\section*{Gap and Wannier decay: inferring the parameters of a chain}

Two one-dimensional model chains are to be characterised. Chain A is Al-like in the sense that electrons of free mass $m$ move in a weak, inversion-symmetric potential of period $a$. Chain B consists of deep, well-separated attractive wells. The readings below were made up for this exercise and rounded as data are; the uncertainties are independent standard deviations.

\begin{itemize}
\item Chain A, first gap: $E_g = 0.40 \pm 0.01$ eV.
\item Chain A, decay constant of the lowest-band Wannier function: $h = 0.338 \pm 0.007\ \mathrm{nm}^{-1}$.
\item Chain B, the same decay constant extrapolated to infinite well spacing: $h_\infty = 10.2 \pm 0.1\ \mathrm{nm}^{-1}$.
\end{itemize}

\textbf{Find} $|V_G|$ and $a$ for chain A, and the binding energy $|E_b|$ of one well of chain B.

\subsection*{Weak binding}

By Kohn's theorem for an inversion-symmetric chain with an open first gap, the lowest-band Wannier function, with suitably chosen Bloch phases, decays as $e^{-h|x|}$ apart from factors weaker than exponential. Here $h$ is the imaginary part of the complex $k$ at which the lowest two bands meet.

Set the mean potential to zero, $G=2\pi/a$ and $k=G/2+q$. Keeping the plane waves $k$ and $k-G$, coupled by $V_G$, gives
\begin{equation}
E_\pm=\frac{\hbar^2}{2m}\left(q^2+\frac{G^2}{4}\right)\pm\sqrt{\left(\frac{\hbar^2Gq}{2m}\right)^2+|V_G|^2}.
\end{equation}
At $q=0$ the gap is $E_g=2|V_G|$. The root vanishes at $q=\pm ih$, so
\begin{equation}
h=\frac{2m|V_G|}{\hbar^2G}=\frac{m a E_g}{2\pi\hbar^2}.
\end{equation}
Inversion gives
\begin{equation}
|V_G|=\frac{E_g}{2},\qquad a=\frac{2\pi\hbar^2h}{mE_g}.
\end{equation}

\subsection*{Errors for chain A}

To first order, $\delta|V_G|/|V_G|=\delta E_g/E_g$ and $\delta a/a=\delta h/h-\delta E_g/E_g$. Independent readings therefore give
\begin{equation}
\frac{\sigma_a}{a}=\sqrt{\left(\frac{\sigma_h}{h}\right)^2+\left(\frac{\sigma_{E_g}}{E_g}\right)^2},\qquad
\rho=-\frac{\sigma_{E_g}/E_g}{\sigma_a/a},
\end{equation}
where $\rho$ is the correlation coefficient of $|V_G|$ and $a$.

\textbf{Result A:} $|V_G|=0.200\pm0.005$ eV, $a=0.405\pm0.013$ nm, $\rho=-0.77$.

The gap error cancels in the product $a|V_G|=\pi\hbar^2h/m$, whose relative error is $\sigma_h/h$. The ratio of $|V_G|$ to the free-electron energy $\hbar^2(G/2)^2/2m$ is 0.087, less than a tenth, in keeping with the weak-potential premise.

\subsection*{Strong binding}

Model chain B by delta wells of strength $\hbar^2\kappa_0/m$ at spacing $b$. One well binds $e^{-\kappa_0|x|}$ at $E_b=-\hbar^2\kappa_0^2/2m$. In the chain, $\psi'$ drops by $2\kappa_0\psi$ at each well. With $E=-\hbar^2\kappa^2/2m$, matching gives
\begin{equation}
\cos kb=\cosh\kappa b-\frac{\kappa_0}{\kappa}\sinh\kappa b.
\end{equation}
The bands meet where the right side is stationary in the first gap. There $k=\pi/b+ih$, so the left side is $-\cosh hb$. For $\kappa_0b\gg1$, dropping $e^{-\kappa b}$ turns the stationarity condition into $\kappa b(\kappa_0b-\kappa b)=\kappa_0b$, hence $\kappa b\simeq\kappa_0b-1$ and
\begin{equation}
hb\simeq\kappa_0b-1-\ln(\kappa_0b).
\end{equation}
Dividing by $b$ and letting $b\to\infty$ at fixed $\kappa_0$ yields
\begin{equation}
h_\infty=\kappa_0=\frac{\sqrt{2m|E_b|}}{\hbar},\qquad
|E_b|=\frac{\hbar^2h_\infty^2}{2m},\qquad
\frac{\sigma_{E_b}}{|E_b|}=\frac{2\sigma_{h_\infty}}{h_\infty}.
\end{equation}

The plot below shows $h/\kappa_0$ against $\kappa_0b$ at fixed $\kappa_0$, from the full matching condition and from the large-spacing form. The two curves soon merge, but they approach the limit $h_\infty=\kappa_0$ only slowly: at $\kappa_0b=200$ the full result is still 3.1% below it.

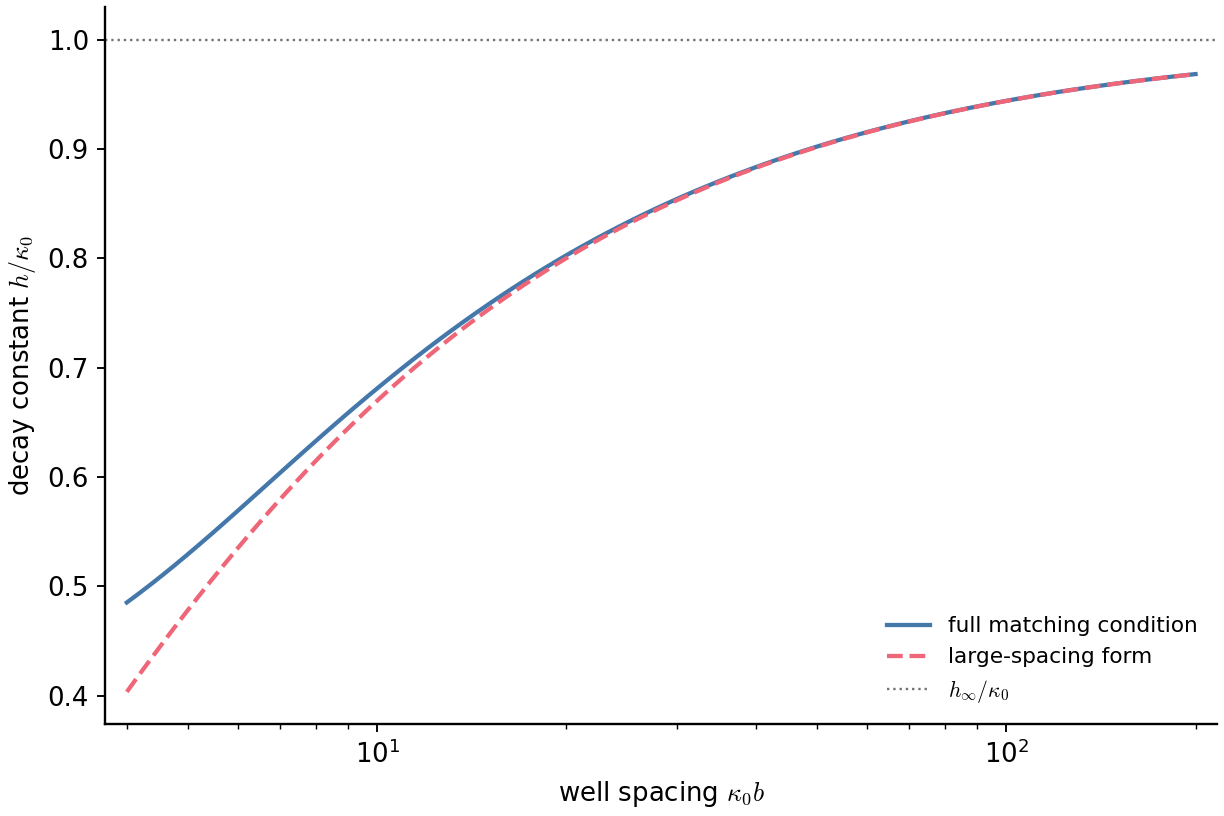

\textbf{Result B:} $|E_b|=3.96\pm0.08$ eV.